## Worked problem: the ozone demand of dimethylamide ligands

### Statement

Hafnium oxide is grown by alternating pulses of Hf(NMe₂)₄ (Me = CH₃) and ozone, separated by purges. The chemistry is described by a model with three premises.

1. In the precursor pulse, each Hf(NMe₂)₄ molecule that binds reacts with $x$ surface hydroxyl groups, releases $x$ molecules of HNMe₂ and keeps $4-x$ dimethylamide ligands.
2. In the ozone pulse, each O₃ molecule that reacts delivers one O atom and leaves as O₂. Each ligand is converted completely into one hydroxyl group on the metal and the gases CO₂, H₂O and N₂.
3. The gaseous products, including O₂ and H₂O, react no further, and hydroxyl groups do not condense with one another. Growth is steady: every cycle begins with the same hydroxyl coverage.

The number of Hf atoms deposited per cycle and unit area is assumed to be $\sigma$ = 3.0 nm⁻² on all exposed surfaces. Results that depend on $\sigma$ belong to this model.

The film grows on the front face of a wafer of diameter $D_\mathrm{w}$ = 300 mm. This face is either flat or covered by a square array of cylindrical, flat-bottomed holes of diameter $D$ = 60 nm, depth $L$ = 3000 nm and pitch $\ell$ = 120 nm. Take these dimensions as constant during a cycle, and count the holes as the face area divided by $\ell^2$.

The oxidant is an O₂/O₃ mixture with ozone mole fraction $y$ = 0.05. Its volume flow is $Q$ = 20 cm³/s, referred to $T_0$ = 273.15 K and $P_0$ = 101325 Pa. The reactor is at $T$ = 550 K and total pressure $P$ = 100 Pa, and it contains no ozone when the pulse begins. All gases are ideal.

**(a)** Derive the number $n$ of ozone molecules needed per ligand for a general surface group $\mathrm{M{-}C}_a\mathrm{H}_b\mathrm{N}_c\mathrm{O}_d$, where M is a metal site. Evaluate it for dimethylamide.

**(b)** Find $x$ and the ozone demand per Hf atom and per unit area.

**(c)** Find the lower bound that the ozone supply sets on the pulse length for each wafer. Does a pulse of $t_\mathrm{p}$ = 2 s supply enough?

**(d)** Compare the demand of one hole with the ozone it contains when filled with the feed mixture at $T$ and $P$.

**(e)** How does the demand change if the nitrogen leaves as NO₂ instead of N₂?

### Solution

**(a) Demand per ligand.** By premise 2 the reaction has the form

$$
\mathrm{M{-}C}_a\mathrm{H}_b\mathrm{N}_c\mathrm{O}_d+n\,\mathrm{O_3}\rightarrow \mathrm{M{-}OH}+u\,\mathrm{CO_2}+v\,\mathrm{H_2O}+w\,\mathrm{N_2}+n\,\mathrm{O_2}.
$$

The coefficients are averages per ligand and may be fractions. Conservation of carbon, hydrogen and nitrogen requires

$$
a=u,\qquad b=1+2v,\qquad c=2w .
$$

One hydrogen atom stays in the hydroxyl group, so that $v=(b-1)/2$. Conservation of oxygen requires

$$
d+3n=1+2u+v+2n .
$$

Inserting $u$ and $v$ and solving for $n$ gives

$$
\boxed{\,n=1+2a+\frac{b-1}{2}-d\,}\tag{1}
$$

The terms count one O atom for the hydroxyl group, two for each carbon atom and one for each water molecule, less the oxygen that the ligand already contains. Nitrogen does not appear, because N₂ takes up no oxygen. Equation (1) holds under premise 2 for ligands with $b\ge 1$ and $n\ge 0$, for which no coefficient is negative.

A methyl group has $a=1$, $b=3$, $c=d=0$ and needs $n=4$. Dimethylamide, N(CH₃)₂, has $a=2$, $b=6$, $c=1$, $d=0$, so

$$
n=1+4+\frac52=\frac{15}{2}.
$$

Written for two ligands, the reaction has whole coefficients:

$$
2\,\mathrm{Hf{-}NMe_2}+15\,\mathrm{O_3}\rightarrow 2\,\mathrm{Hf{-}OH}+4\,\mathrm{CO_2}+5\,\mathrm{H_2O}+\mathrm{N_2}+15\,\mathrm{O_2}.\tag{2}
$$

Oxidation numbers provide a check. Assign the charge $-1$ to the ligand, with H at $+1$ and N at $-3$; each carbon atom is then at $-2$. Raising two carbon atoms to $+4$ releases 12 electrons, and raising the nitrogen atom to 0 releases 3. Hafnium and hydrogen keep their oxidation numbers. Each delivered O atom goes from 0 to $-2$ and accepts 2 electrons, so the 15 electrons require $15/2$ ozone molecules.

**(b) Demand per cycle.** Premise 1 gives the precursor reaction, with M now a metal site of the underlying surface:

$$
x\,\mathrm{M{-}OH}+\mathrm{Hf(NMe_2)_4}\rightarrow(\mathrm{M{-}O})_x\mathrm{Hf(NMe_2)}_{4-x}+x\,\mathrm{HNMe_2}.\tag{3}
$$

For each Hf atom this step consumes $x$ hydroxyl groups. The ozone pulse creates $4-x$ new ones, one for each remaining ligand. By premise 3 the two numbers are equal:

$$
4-x=x,\qquad x=2 .
$$

Each Hf atom therefore carries two ligands into the ozone pulse and needs $(4-x)\,n=15$ ozone molecules. In the sum of Eqs. (2) and (3), the hydroxyl coverage is restored and the solid gains one Hf atom and two O atoms:

$$
\mathrm{Hf(NMe_2)_4}+15\,\mathrm{O_3}\rightarrow\mathrm{HfO_2}+2\,\mathrm{HNMe_2}+4\,\mathrm{CO_2}+5\,\mathrm{H_2O}+\mathrm{N_2}+15\,\mathrm{O_2}.
$$

Of the 15 delivered O atoms, 8 leave in CO₂ and 5 in H₂O. The remaining 2, or 13.3 %, stay in the film.

The ligand density before the ozone pulse is $(4-x)\sigma$ = 6 nm⁻². The number of ozone molecules needed per unit area and cycle is

$$
\Gamma=(4-x)\,n\,\sigma .\tag{4}
$$

With the data, $\Gamma$ = 15 × 3.0 nm⁻² = 45 nm⁻². Division by the Avogadro constant gives $\Gamma/N_\mathrm{A}$ = 7.47 × 10⁻⁵ mol/m².

**(c) Supply bound on the pulse length.** The flat face has the area $A_0=\pi D_\mathrm{w}^2/4$ = 0.0707 m². On the patterned face, the bottom of each hole replaces the area removed by its opening, and the side wall adds $\pi DL$ to each cell of area $\ell^2$. The area is thus multiplied by

$$
g=1+\frac{\pi DL}{\ell^2}.
$$

Here $g$ = 1 + π(60 nm)(3000 nm)/(120 nm)² = 40.3, while $g=1$ for the flat wafer. The amount of ozone needed per cycle is $\nu=\Gamma gA_0/N_\mathrm{A}$.

By the ideal gas law, with $R$ the gas constant, the feed delivers ozone at the molar rate

$$
\dot\nu=\frac{yP_0Q}{RT_0}.
$$

With $P_0Q$ = 2.03 J/s and $RT_0$ = 2271 J/mol, this is $\dot\nu$ = 4.46 × 10⁻⁵ mol/s.

A pulse of length $t$ brings in the amount $\dot\nu t$, and the surface cannot consume more than has entered. Complete conversion therefore requires

$$
t\ge t_\mathrm{min}=\frac{\nu}{\dot\nu}=\frac{(4-x)\,n\,\sigma\,gA_0\,RT_0}{N_\mathrm{A}\,yP_0Q}.\tag{5}
$$

Equality corresponds to every ozone molecule in the feed reacting with a ligand. The quotient of $\nu$ in mol and $\dot\nu$ in mol/s is a time in seconds:

| Wafer | Area $gA_0$ (m²) | Demand $\nu$ (mol) | $t_\mathrm{min}$ (s) |
|---|---|---|---|
| Flat | 0.0707 | 5.28 × 10⁻⁶ | 0.118 |
| Patterned | 2.85 | 2.13 × 10⁻⁴ | 4.77 |

The pulse of 2 s delivers 8.92 × 10⁻⁵ mol of ozone. This is 16.9 times the demand of the flat wafer, so the necessary condition (5) is met there. On the patterned wafer it is violated: the pulse can convert at most the fraction $t_\mathrm{p}/t_\mathrm{min}$ = 42.0 % of the ligands completely.

The supply bound $t_\mathrm{min}$ of Eq. (5) is compared with the pulse of 2 s as the hole depth $L$ varies, with $D$ = 60 nm, $\ell$ = 120 nm, $\sigma$ = 3.0 nm⁻² and the ozone feed held fixed. The bound stays near the flat-wafer value for shallow holes and grows almost in proportion to $L$ well beyond $\ell^2/(\pi D)$ = 76.4 nm, where the side walls dominate the area. It reaches $t_\mathrm{p}$ at $L$ = 1214 nm, so the pulse supplies too little ozone for any deeper holes, including the given ones of 3000 nm.

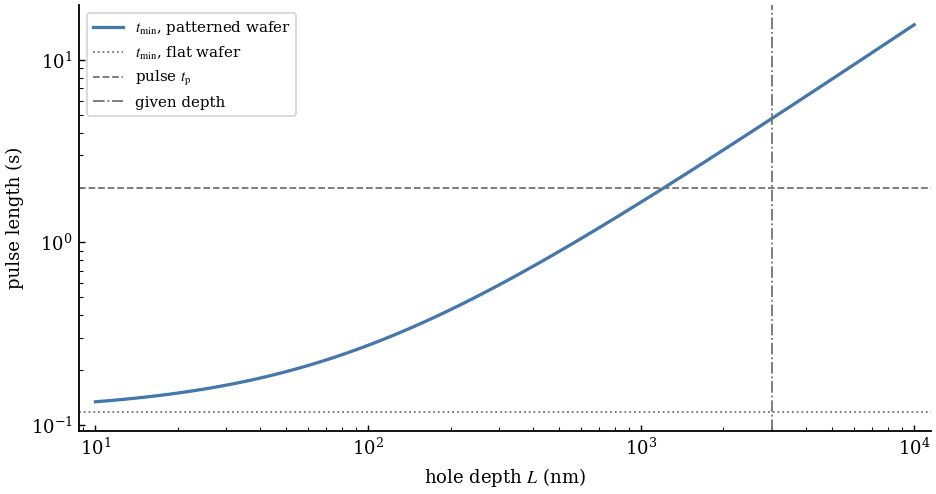

**(d) Demand and content of one hole.** The wall and bottom of a hole have the area $A_\mathrm{h}=\pi DL+\pi D^2/4$ = 5.68 × 10⁵ nm². They need $\Gamma A_\mathrm{h}$ = 2.56 × 10⁷ ozone molecules.

With $k_\mathrm{B}$ the Boltzmann constant, the number density of ozone in the feed mixture at reactor conditions is $\rho=yP/(k_\mathrm{B}T)$ = 6.58 × 10²⁰ m⁻³. The hole has the volume $V_\mathrm{h}=\pi D^2L/4$ = 8.48 × 10⁻²¹ m³, so it contains on average $\rho V_\mathrm{h}$ = 5.59 ozone molecules. The ratio of demand to content is

$$
\frac{\Gamma A_\mathrm{h}}{\rho V_\mathrm{h}}=\frac{\Gamma k_\mathrm{B}T}{yP}\left(\frac4D+\frac1L\right),
$$

which equals 4.58 × 10⁶. More than a million times the ozone content of the hole must therefore pass through its opening during each pulse.

**(e) Nitrogen leaving as NO₂.** Replace $w\,\mathrm{N_2}$ in part (a) by $c\,\mathrm{NO_2}$. The carbon and hydrogen balances are unchanged, and the oxygen balance for the new demand $n'$ becomes

$$
d+3n'=1+2a+\frac{b-1}{2}+2c+2n' ,
$$

so that $n'=n+2c$. For dimethylamide, $n'=19/2$. Each ligand still leaves one hydroxyl group, so $x=2$ as before, and each Hf atom needs 19 ozone molecules. By Eqs. (4) and (5), the demand per unit area and the supply bound both grow by the factor $19/15$. The demand becomes 57 nm⁻², and the patterned wafer needs a pulse of at least 6.04 s.